# Vacuum overlap of operator strings: determinant and permanent

## 1. Premises and conventions

**P1 (orbitals).** One-particle states, called orbitals, are vectors of a complex Hilbert space $\mathcal H$. The product $\langle g|f\rangle$ is linear in $f$ and antilinear in $g$. Orbitals need not be normalised, orthogonal or linearly independent unless this is stated.

**P2 (operators).** Each orbital $f$ has a creation operator $a^\dagger(f)$, linear in $f$. Its adjoint, the annihilation operator $a(f)$, is therefore antilinear in $f$.

**P3 (statistics).** Set $\zeta=+1$ for bosons and $\zeta=-1$ for fermions. For all orbitals,

$$a(g)\,a^\dagger(f)=\langle g|f\rangle+\zeta\,a^\dagger(f)\,a(g),\tag{1}$$

$$a^\dagger(f)\,a^\dagger(f')=\zeta\,a^\dagger(f')\,a^\dagger(f).\tag{2}$$

The adjoint of (2) gives the same exchange rule for two annihilation operators.

**P4 (vacuum).** There is a unit vector $|0\rangle$ with $a(g)|0\rangle=0$ for every $g$. Fock space is the Hilbert space spanned by $|0\rangle$ and the strings

$$|f_1,\dots,f_N\rangle=a^\dagger(f_1)\cdots a^\dagger(f_N)|0\rangle .\tag{3}$$

Relations (1) and (2) are understood to act on finite linear combinations of these vectors.

Taking the adjoint reverses the order of a product. The overlap of two strings is thus

$$S_N=\langle g_1,\dots,g_N|f_1,\dots,f_N\rangle=\langle0|a(g_N)\cdots a(g_1)\,a^\dagger(f_1)\cdots a^\dagger(f_N)|0\rangle .\tag{4}$$

Define the $N\times N$ overlap matrix by $G_{ij}=\langle g_i|f_j\rangle$. For a permutation $\sigma$ of $1,\dots,N$, let $\nu(\sigma)$ count its inversions, the pairs $i<k$ with $\sigma(i)>\sigma(k)$. Define

$$D_\zeta(G)=\sum_\sigma\zeta^{\nu(\sigma)}\prod_{i=1}^N G_{i\,\sigma(i)} .\tag{5}$$

Since $(-1)^{\nu(\sigma)}$ is the sign of $\sigma$, $D_{-1}$ is the determinant. $D_{+1}$, the same sum with all signs positive, is the permanent.

## 2. One annihilator acting on a string

**Lemma.** With a hat marking an omitted orbital,

$$a(g)|f_1,\dots,f_N\rangle=\sum_{j=1}^N\zeta^{\,j-1}\langle g|f_j\rangle\,|f_1,\dots,\widehat{f_j},\dots,f_N\rangle .\tag{6}$$

*Proof.* For $N=1$, (1) and P4 give $a(g)a^\dagger(f_1)|0\rangle=\langle g|f_1\rangle|0\rangle$, which is (6) with the empty string read as $|0\rangle$.

For $N>1$, apply (1) to the first creation operator:

$$a(g)|f_1,\dots,f_N\rangle=\langle g|f_1\rangle\,|f_2,\dots,f_N\rangle+\zeta\,a^\dagger(f_1)\,a(g)|f_2,\dots,f_N\rangle .$$

The first term is the $j=1$ term of (6). Suppose (6) holds for strings of length $N-1$. In the shorter string $f_j$ stands at position $j-1$, so its term carries $\zeta^{\,j-2}$. The prefactor $\zeta$ raises this to $\zeta^{\,j-1}$, and $a^\dagger(f_1)$ restores $f_1$ at the front. These are the terms $j=2,\dots,N$ of (6). ∎

**Unequal lengths.** By (6), each annihilator shortens a string by one orbital. If there are more annihilators than creators, one of them reaches the vacuum and the overlap is zero. The opposite case follows by complex conjugation. Strings of different length are therefore orthogonal.

## 3. The overlap theorem

**Theorem.** Under P1–P4,

$$\boxed{\;\langle0|a(g_N)\cdots a(g_1)\,a^\dagger(f_1)\cdots a^\dagger(f_N)|0\rangle=\begin{cases}\det\,[\langle g_i|f_j\rangle]&\text{fermions},\\ \operatorname{perm}\,[\langle g_i|f_j\rangle]&\text{bosons}.\end{cases}\;}\tag{7}$$

*Proof.* Use induction on $N$.

**Step 1: start.** For $N=1$, (6) and $\langle0|0\rangle=1$ give $S_1=G_{11}=D_\zeta(G)$.

**Step 2: recursion for the overlap.** In (4), $a(g_1)$ stands next to the creators. Apply (6) to it:

$$S_N=\sum_{j=1}^N\zeta^{\,j-1}G_{1j}\,\langle g_2,\dots,g_N|f_1,\dots,\widehat{f_j},\dots,f_N\rangle .$$

The remaining overlap has the form (4) with $N-1$ orbitals on each side. Its matrix is $G^{(j)}$, obtained from $G$ by deleting row $1$ and column $j$. By the induction hypothesis,

$$S_N=\sum_{j=1}^N\zeta^{\,j-1}G_{1j}\,D_\zeta\big(G^{(j)}\big).\tag{8}$$

**Step 3: recursion for the permutation sum.** Group the permutations in (5) by the value $j=\sigma(1)$. The $j-1$ values smaller than $j$ all occur at later positions, so position $1$ takes part in $j-1$ inversions.

Renumber the remaining positions and the remaining values as $1,\dots,N-1$, keeping their order. This turns the rest of $\sigma$ into a permutation $\sigma'$ of $N-1$ objects and preserves its inversions. Hence

$$\nu(\sigma)=(j-1)+\nu(\sigma').$$

At fixed $j$ the map $\sigma\mapsto\sigma'$ is one-to-one and onto. The sum over $\sigma'$ therefore gives $D_\zeta(G^{(j)})$, multiplied by $\zeta^{\,j-1}G_{1j}$. Summing over $j$ shows that $D_\zeta(G)$ equals the right side of (8). Thus $S_N=D_\zeta(G)$. ∎

For two and three particles the theorem reads

$$S_2=G_{11}G_{22}+\zeta\,G_{12}G_{21},\tag{9}$$

$$\begin{aligned}S_3={}&G_{11}G_{22}G_{33}+G_{12}G_{23}G_{31}+G_{13}G_{21}G_{32}\\&+\zeta\,\big(G_{11}G_{23}G_{32}+G_{12}G_{21}G_{33}+G_{13}G_{22}G_{31}\big).\end{aligned}$$

**Order of the annihilators.** Rewriting $a(g_N)\cdots a(g_1)$ as $a(g_1)\cdots a(g_N)$ takes $N(N-1)/2$ exchanges of neighbours. With that order the vacuum expectation value is $\zeta^{N(N-1)/2}D_\zeta(G)$.

## 4. Norms

Put $g_i=f_i$ in (7). The squared norm of a string is $D_\zeta(\Gamma)$, where $\Gamma_{ij}=\langle f_i|f_j\rangle$ is the Gram matrix of its orbitals.

### Fermions

Equation (2) with $f'=f$ gives $a^\dagger(f)^2=0$. A string that contains an orbital twice therefore vanishes, because (2) brings the two equal operators together at the cost of a sign.

Write $f_k=v_k+q_k$, where $q_k$ is the orthogonal projection of $f_k$ on the span of $f_1,\dots,f_{k-1}$, and $q_1=0$. The $v_k$ are mutually orthogonal.

Insert this decomposition for $k=N$. By P2, the part $q_N$ produces a sum of strings that each repeat an orbital, so it drops out. Repeat for $k=N-1,\dots,2$. The result is $|f_1,\dots,f_N\rangle=|v_1,\dots,v_N\rangle$. The Gram matrix of the $v_k$ is diagonal, so (7) gives

$$\big\|\,|f_1,\dots,f_N\rangle\big\|^2=\det\Gamma=\prod_{k=1}^N\|v_k\|^2 .\tag{10}$$

A factor vanishes when $f_k$ lies in the span of its predecessors, and is positive otherwise. A Hilbert-space vector of zero norm is the zero vector. Hence **a fermion string vanishes if and only if its orbitals are linearly dependent**. This is the Pauli principle for arbitrary orbitals. In particular, a space $\mathcal H$ of dimension $d$ admits no nonzero fermion string with $N>d$.

### Bosons

For a string $\Psi$, (1) gives

$$\|a^\dagger(f)\Psi\|^2=\|f\|^2\,\|\Psi\|^2+\zeta\,\|a(f)\Psi\|^2 .$$

The last term is non-negative for bosons and non-positive for fermions. Adding the orbitals one at a time yields

$$\det\Gamma\;\le\;\prod_{k=1}^N\|f_k\|^2\;\le\;\operatorname{perm}\Gamma .\tag{11}$$

A boson string of nonzero orbitals thus has positive norm, whether or not the orbitals are linearly dependent.

### Occupation-number states

Let $\{e_k\}$ be an orthonormal basis of $\mathcal H$ and write $a_k^\dagger=a^\dagger(e_k)$. Take a string with $n_k$ copies of $e_k$, ordered by increasing $k$; for fermions $n_k$ is $0$ or $1$.

Its Gram matrix is block diagonal, with $n_k\times n_k$ blocks filled with ones. The permutations that stay within the blocks contribute $1$ each and the others contribute zero. The squared norm is therefore $\prod_k n_k!$, and the normalised states are

$$|\mathbf n\rangle=\frac{(a_1^\dagger)^{n_1}(a_2^\dagger)^{n_2}\cdots}{\sqrt{\prod_k n_k!}}\,|0\rangle .\tag{12}$$

For two different occupation patterns of equal $N$, every product in (5) contains an overlap of two different basis vectors and vanishes. The states (12) are thus orthonormal. By P2 and (2), every string can be expanded in them.

## 5. Linear lossless devices

**P5 (device).** A linear lossless device acts on Fock space by a unitary operator $\hat U$ such that

$$\hat U\,a^\dagger(f)\,\hat U^\dagger=a^\dagger(Uf),\qquad \hat U|0\rangle=|0\rangle,\tag{13}$$

where $U$ is a unitary operator on $\mathcal H$.

Non-interacting particles in finitely many modes satisfy P5, as follows. Let $\hat H=\sum_{kl}h_{kl}\,a_k^\dagger a_l$ with a constant Hermitian matrix $h$. Equations (1) and (2), with $\zeta^2=1$, give

$$a_k^\dagger a_l\,a^\dagger(f)=\langle e_l|f\rangle\,a_k^\dagger+a^\dagger(f)\,a_k^\dagger a_l .$$

The ordinary commutator is therefore $[\hat H,a^\dagger(f)]=a^\dagger(hf)$ for either statistics. Put $f(t)=e^{-iht/\hbar}f$. Then

$$\frac{d}{dt}\Big[e^{i\hat Ht/\hbar}a^\dagger(f(t))\,e^{-i\hat Ht/\hbar}\Big]=\frac{i}{\hbar}\,e^{i\hat Ht/\hbar}\Big([\hat H,a^\dagger(f(t))]-a^\dagger(hf(t))\Big)e^{-i\hat Ht/\hbar}=0 .$$

The bracket on the left keeps its initial value $a^\dagger(f)$. Together with $\hat H|0\rangle=0$, this is (13) with $\hat U=e^{-i\hat Ht/\hbar}$ and $U=e^{-iht/\hbar}$.

Now insert $\hat U^\dagger\hat U$ between the factors of a string. Equation (13) gives $\hat U|f_1,\dots,f_N\rangle=|Uf_1,\dots,Uf_N\rangle$, and the theorem gives

$$\langle g_1,\dots,g_N|\hat U|f_1,\dots,f_N\rangle=D_\zeta\big([\langle g_i|U|f_j\rangle]\big).\tag{14}$$

For the normalised states (12) with equal particle number,

$$\langle\mathbf m|\hat U|\mathbf n\rangle=\frac{D_\zeta(U_{\mathbf m\mathbf n})}{\sqrt{\prod_k m_k!\,\prod_l n_l!}} .\tag{15}$$

Here $U_{\mathbf m\mathbf n}$ is built from the matrix $\langle e_k|U|e_l\rangle$ by taking row $k$ $m_k$ times and column $l$ $n_l$ times.

## 6. Two particles at a splitter

Take $\mathcal H=\mathbb C^2\otimes\mathcal K$. The orthonormal vectors $p_1,p_2$ of $\mathbb C^2$ label the two ports. The space $\mathcal K$ holds the internal state, such as the spectrum.

Assume that the splitting is independent of the internal state: $U=u\otimes V$, with $V$ unitary on $\mathcal K$ and

$$u=\begin{pmatrix}\cos\theta&i\sin\theta\\ i\sin\theta&\cos\theta\end{pmatrix},\qquad T=\cos^2\theta,\quad R=\sin^2\theta .\tag{16}$$

The entry $u_{kl}$ is the amplitude from input port $l$ to output port $k$. The splitter is called balanced when $T=R=1/2$.

One particle enters each port: $f_1=p_1\otimes\varphi$ and $f_2=p_2\otimes\chi$, with unit vectors $\varphi,\chi$ and internal overlap $s=\langle\varphi|\chi\rangle$. Because $p_1\perp p_2$, the Gram matrix is the identity and the input is normalised for every $s$. A coincidence is the outcome with one particle in each output port.

### Equal internal states

For $\chi=\varphi$, both particles leave with internal state $V\varphi$. Take $g_k=p_k\otimes V\varphi$ in (14). The matrix there is $u$, so the coincidence amplitude is

$$A=u_{11}u_{22}+\zeta\,u_{12}u_{21}=T-\zeta R=\begin{cases}1&\text{fermions},\\ \cos2\theta&\text{bosons}.\end{cases}\tag{17}$$

**Two bosons in the same internal state, one in each input of a balanced splitter, have zero coincidence amplitude.** This is the Hong–Ou–Mandel effect.

The zero is independent of the phases chosen in (16). Any unitary $2\times2$ matrix has orthogonal columns, $u_{11}^*u_{12}+u_{21}^*u_{22}=0$. Multiplication by $u_{11}u_{21}$ gives

$$|u_{11}|^2\,u_{12}u_{21}+|u_{21}|^2\,u_{11}u_{22}=0 .$$

With $|u_{11}|^2=|u_{21}|^2=1/2$, this says $\operatorname{perm}u=0$.

For both bosons in output port $1$, (15) repeats the first row of $u$ and gives the amplitude $2u_{11}u_{12}/\sqrt2=i\sin(2\theta)/\sqrt2$. Port $2$ has the same amplitude. At $\theta=\pi/4$ the output, in occupation numbers of the two ports, is $i\,(|2,0\rangle+|0,2\rangle)/\sqrt2$.

### Arbitrary internal states

Assume detectors that register the port without resolving the internal state. Let $\{b_m\}$ be an orthonormal basis of $\mathcal K$, and put $\varphi_m=\langle b_m|V\varphi\rangle$, $\chi_m=\langle b_m|V\chi\rangle$.

By (9), the strings $|p_1\otimes b_m,\;p_2\otimes b_n\rangle$ are orthonormal. They span the coincidence subspace. By (14), their amplitudes are

$$A_{mn}=D_\zeta\begin{pmatrix}u_{11}\varphi_m&u_{12}\chi_m\\ u_{21}\varphi_n&u_{22}\chi_n\end{pmatrix}=T\,\varphi_m\chi_n-\zeta R\,\chi_m\varphi_n .$$

The Born rule gives the coincidence probability $P_c=\sum_{mn}|A_{mn}|^2$. Unitarity of $V$ and completeness of the basis give $\sum_m|\varphi_m|^2=\sum_m|\chi_m|^2=1$ and $\sum_m\varphi_m^*\chi_m=s$. The two squared terms thus sum to $T^2+R^2$, and each cross term sums to $-\zeta TR\,|s|^2$:

$$P_c=T^2+R^2-2\zeta\,TR\,|s|^2 .\tag{18}$$

The component of the output with both particles in port $1$ is $u_{11}u_{12}\,|p_1\otimes V\varphi,\;p_1\otimes V\chi\rangle$. Its squared norm follows from (9), and port $2$ is treated alike:

$$P_1=P_2=TR\,\big(1+\zeta|s|^2\big).\tag{19}$$

The three probabilities add to $(T+R)^2=1$.

For bosons, (18) can be rearranged as

$$P_c=(T-R)^2+2TR\,\big(1-|s|^2\big).\tag{20}$$

The Cauchy–Schwarz inequality gives $|s|\le1$, so both terms are non-negative. Hence $P_c=0$ if and only if the splitter is balanced and $|s|=1$, that is, the internal states agree up to a phase.

## 7. Two photons in a directional coupler

### The coupler matrix

Photons are bosons, so $\zeta=+1$. Model the coupler as two identical, lossless, linear waveguides, each carrying one forward mode of one polarisation. Fields vary in time as $e^{-i\omega t}$.

The guides are coupled over a length $L$, where the mode amplitudes $c=(c_1,c_2)^{\mathsf T}$ are taken to obey

$$\frac{dc}{dz}=i\big[\beta(\omega)\,\mathbb 1+\kappa X\big]c,\qquad X=\begin{pmatrix}0&1\\1&0\end{pmatrix}.\tag{21}$$

The propagation constant $\beta(\omega)$ is real. The coupling $\kappa$ is assumed positive and independent of $z$ and $\omega$. Since $X^2=\mathbb 1$, the exponential series splits into even and odd powers:

$$c(L)=e^{i\beta(\omega)L}\big[\cos(\kappa L)\,\mathbb 1+i\sin(\kappa L)\,X\big]c(0).$$

Take this map as the one-photon operator $U$ of P5. It has the form (16) with $\theta=\kappa L$, and $V$ is multiplication by $e^{i\beta(\omega)L}$. Since $V$ does not appear in (18), the dispersion common to both guides leaves $P_c$ unchanged.

The eigenvectors $(1,\pm1)^{\mathsf T}/\sqrt2$ of $X$ propagate with constants $\beta\pm\kappa$. Define their effective indices at the central vacuum wavelength $\lambda_0$ by $\beta\pm\kappa=2\pi n_\pm/\lambda_0$, and put $\Delta n=n_+-n_-$. The shortest balanced length $L_b$ has $\kappa L_b=\pi/4$, so

$$\kappa=\frac{\pi\,\Delta n}{\lambda_0},\qquad L_b=\frac{\lambda_0}{4\,\Delta n}.\tag{22}$$

### The spectral overlap

Let $\Omega$ be the detuning from the central angular frequency. In the model, $\mathcal K$ consists of the square-integrable functions of $\Omega$ on the whole real line. Assume equal Gaussian spectra, with the second photon delayed by $\tau$:

$$\varphi(\Omega)=(2\pi w^2)^{-1/4}e^{-\Omega^2/4w^2},\qquad \chi(\Omega)=e^{i\Omega\tau}\varphi(\Omega).$$

Here $w$ is the standard deviation of $|\varphi|^2$. A constant phase of $\chi$ drops out of $|s|$ and is omitted. Completing the square in the exponent gives

$$s=\frac{1}{\sqrt{2\pi}\,w}\int_{-\infty}^{\infty}e^{-\Omega^2/2w^2+i\Omega\tau}\,d\Omega=e^{-w^2\tau^2/2}.\tag{23}$$

### The coincidence dip

Insert (23) in (18), and use $T^2+R^2=1-2TR$ and $4TR=\sin^22\kappa L$:

$$P_c(\tau)=1-\tfrac12\sin^2(2\kappa L)\,\big(1+e^{-w^2\tau^2}\big).\tag{24}$$

At $L=L_b$ this reduces to $\tfrac12(1-e^{-w^2\tau^2})$.

For $TR>0$ the probability rises from $P_c(0)=(T-R)^2$ to $P_c(\infty)=T^2+R^2$ as $|\tau|$ grows. It is halfway between these values when $e^{-w^2\tau^2}=1/2$. The visibility $\mathcal V$ and the full width at half depth are

$$\mathcal V=\frac{P_c(\infty)-P_c(0)}{P_c(\infty)}=\frac{2TR}{T^2+R^2},\qquad \Delta\tau=\frac{2\sqrt{\ln2}}{w}.\tag{25}$$

For a length $L=L_b+\delta L$, (24) gives $P_c(0)=\sin^2(\pi\,\delta L/2L_b)$. Within $|\delta L|\le L_b$, the requirement $P_c(0)\le\varepsilon$ is therefore equivalent to

$$|\delta L|\le\frac{2L_b}{\pi}\arcsin\sqrt\varepsilon .\tag{26}$$

Equations (24)–(26) hold under P1–P5, the coupler model (21) and the Gaussian spectra, with one photon in each input.

## 8. Numerical illustration

Consider a model of a silicon nitride directional coupler of length $L=$ 22 µm, operated at $\lambda_0=$ 1550 nm. Assume an index splitting $\Delta n=$ 0.02 and a spectral width $w=$ 1 rad/ps. Both are model parameters, and the results below are those of the model.

Equation (22) gives $\kappa=$ 0.0405 rad/µm and $L_b=$ 19.4 µm. The coupler is longer than $L_b$. Its mixing angle is $\theta=$ 0.892 rad, so $T=$ 0.394 and $R=$ 0.606.

For simultaneous photons, the two terms of the permanent (17) are $T$ and $-R$. They leave the amplitude $A=$ −0.211 and the probability $P_c(0)=$ 0.0446. At length $L_b$ they cancel.

Equations (19), (23) and (24) give the dependence on delay:

| $\tau$ (ps) | $\lvert s\rvert^2$ | $P_c$ at $L_b$ | $P_c$ at $L$ | $P_1=P_2$ at $L$ |
|---|---|---|---|---|
| 0 | 1 | 0 | 0.045 | 0.478 |
| 0.5 | 0.779 | 0.111 | 0.150 | 0.425 |
| 1 | 0.368 | 0.316 | 0.347 | 0.327 |
| 2 | 0.018 | 0.491 | 0.514 | 0.243 |
| $\infty$ | 0 | 1/2 | 0.522 | 0.239 |

By (25), the dip has a full width of 1.67 ps at both lengths. Its visibility is 1 at $L_b$ and 0.915 at $L$.

The coincidence probability (24) is plotted against the delay $\tau$ for $L_b=$ 19.4 µm and $L=$ 22 µm, with $\Delta n=$ 0.02 and $w=$ 1 rad/ps held fixed. At $L_b$ the dip reaches zero and rises towards 1/2 on either side, whereas at $L$ it reaches only 0.0446 and rises towards 0.522. Both curves pass through half depth at the same marked delays $\pm\Delta\tau/2$, since the length sets the depth of the dip and the spectrum alone sets its width.

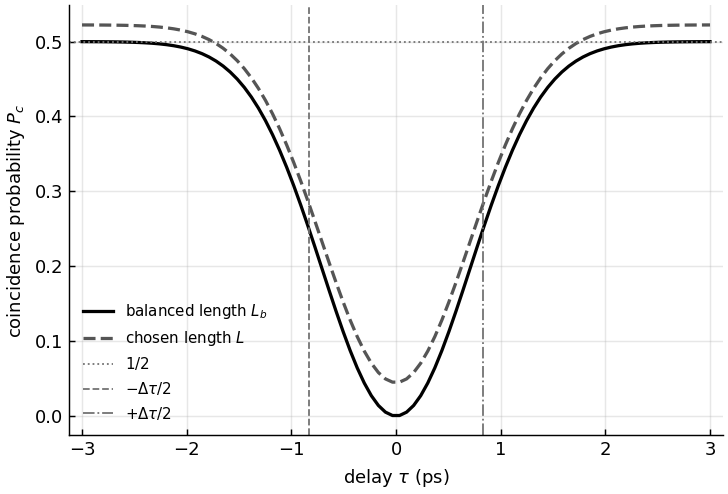

Among lengths up to $2L_b$, (26) shows that keeping $P_c(0)$ at or below $\varepsilon=$ 0.01 requires a length within 1.24 µm of $L_b$. The chosen length exceeds $L_b$ by 2.62 µm and lies outside this interval.